# Turnover temperature for electrothermal negative resistance

## Problem

A two-terminal device with a Ti₃O₅ film is mounted on a stage at $T_0$ = 200 K, below room temperature. It is modelled as a lumped element with one uniform film temperature $T$. The film stays in one phase, and its resistance is thermally activated,

$$R(T)=R_0\,e^{E_a/kT},$$

where $k$ is the Boltzmann constant. In the steady state the Joule power $P=VI$ leaves by linear cooling to the stage, $T-T_0=R_{th}P$. There is no series resistance, and $V$ and $I$ are taken as positive.

The model parameters are assumed, so the numerical results belong to the model:

- activation energy $E_a$ = 0.20 eV
- resistance prefactor $R_0$ = 10 Ω
- thermal resistance $R_{th}$ = 10⁶ K/W

All three are independent of temperature.

1. Decide whether the voltage passes through a maximum as the current is raised from zero.
2. Find the film temperature $T^*$, the voltage $V^*$ and the current $I^*$ at this turnover.
3. Find the differential resistance $dV/dI$ along the steady-state curve at a film temperature of 240 K.

## Solution

### Result

A turnover exists if and only if $E_a>4kT_0$. The local voltage maximum then lies at

$$T^*=\frac{E_a}{2k}\left[1-\sqrt{1-\frac{4kT_0}{E_a}}\,\right].$$

For the data given:

- $T^*$ = 221.1 K
- $V^*$ = 2.76 V
- $I^*$ = 7.62 µA
- $dV/dI$ = −37.1 kΩ at 240 K

### Derivation

Ohm's law and the heat balance give voltage and current as functions of the film temperature, for $T>T_0$:

$$V^2=PR=\frac{T-T_0}{R_{th}}\,R(T),\qquad I^2=\frac{P}{R}=\frac{T-T_0}{R_{th}\,R(T)}.$$

The activated resistance obeys $d\ln R/dT=-E_a/(kT^2)$. With the dimensionless quantity

$$x(T)=\frac{E_a\,(T-T_0)}{kT^2},$$

the logarithmic derivatives of voltage and current are

$$\frac{d\ln V}{dT}=\frac{1-x}{2(T-T_0)},\qquad \frac{d\ln I}{dT}=\frac{1+x}{2(T-T_0)}.$$

The second is positive for every $T>T_0$. The current therefore rises steadily with film temperature, and a rising current takes the film through increasing $T$. Dividing the two derivatives and using $V/I=R$ gives

$$\frac{dV}{dI}=R(T)\,\frac{1-x}{1+x}.$$

The sign of the differential resistance is the sign of $1-x$, which can be written as

$$1-x=\frac{1}{T^2}\left(T^2-\frac{E_a}{k}T+\frac{E_a}{k}T_0\right).$$

The bracket has the roots

$$T_\pm=\frac{E_a}{2k}\left[1\pm\sqrt{1-\frac{4kT_0}{E_a}}\,\right].$$

Three cases follow.

- **$E_a>4kT_0$:** The roots are real and distinct. Each satisfies $T-T_0=kT^2/E_a>0$, so both lie above the stage temperature. The bracket is positive below $T_-$, negative between the roots and positive above $T_+$. Hence $T_-=T^*$ is a local maximum of the voltage, $T_+$ is a local minimum, and $dV/dI<0$ between them.
- **$E_a=4kT_0$:** The bracket equals $(T-2T_0)^2$. It touches zero without changing sign, so there is no maximum.
- **$E_a<4kT_0$:** The bracket is positive throughout, and the voltage rises with current.

### Numbers

**1. Existence.** The threshold energy is

$4kT_0$ = 4 × (8.6173 × 10⁻⁵ eV/K) × (200 K) = 0.0689 eV.

The activation energy of 0.20 eV exceeds it, so the voltage has a turnover.

**2. Turnover point.** The activation energy expressed as a temperature is

$E_a/k$ = (0.20 eV)/(8.6173 × 10⁻⁵ eV/K) = 2320.9 K.

The square root is 0.80951, which gives

$T^*$ = ½ × (2320.9 K) × (1 − 0.80951) = 221.1 K.

The film is 21.1 K warmer than the stage. The power and resistance are

$P^*$ = (21.1 K)/(10⁶ K/W) = 21.1 µW,

$R^*$ = (10 Ω) × exp(10.499) = 363 kΩ.

Since 1 W·Ω = 1 V² and 1 W/Ω = 1 A²,

$V^*=\sqrt{P^*R^*}$ = 2.76 V,

$I^*=\sqrt{P^*/R^*}$ = 7.62 µA.

The upper root is $T_+$ = 2100 K in this model.

**3. Differential resistance.** At 240 K, which lies between the two roots,

$x$ = (2320.9 K) × (40 K)/(240 K)² = 1.612,

$R$ = (10 Ω) × exp(9.6704) = 158 kΩ.

The differential resistance is therefore

$dV/dI$ = (158 kΩ) × (1 − 1.612)/(1 + 1.612) = −37.1 kΩ.

At this temperature the voltage is 2.52 V and the current is 15.9 µA. Compared with the turnover point, the voltage is lower and the current higher, in agreement with the negative sign.

How does the voltage change as the current is raised from zero? The plot shows the steady-state voltage against the current for $T_0$ = 200 K, $E_a$ = 0.20 eV, $R_0$ = 10 Ω and $R_{th}$ = 10⁶ K/W. The voltage climbs to its maximum at $I^*$ and then falls, so the curve slopes downward at the current where the film reaches 240 K.

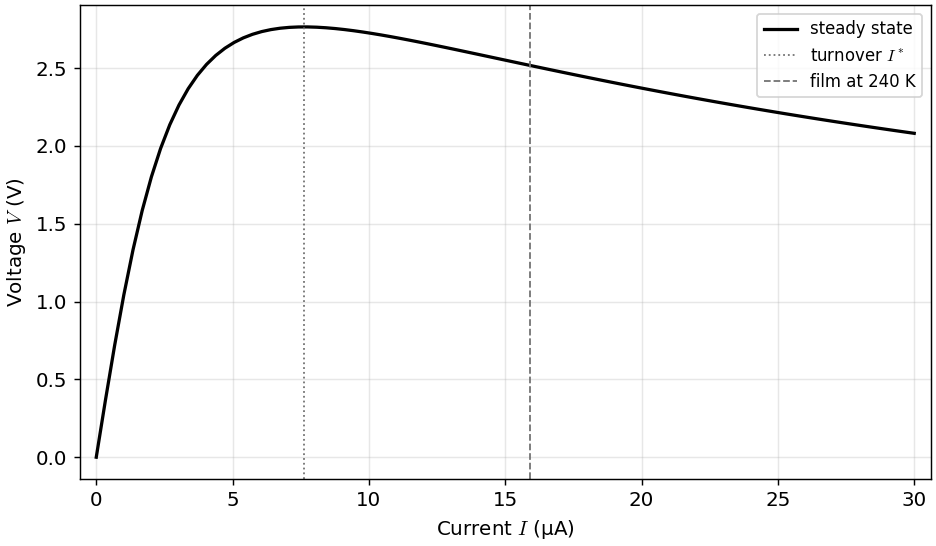

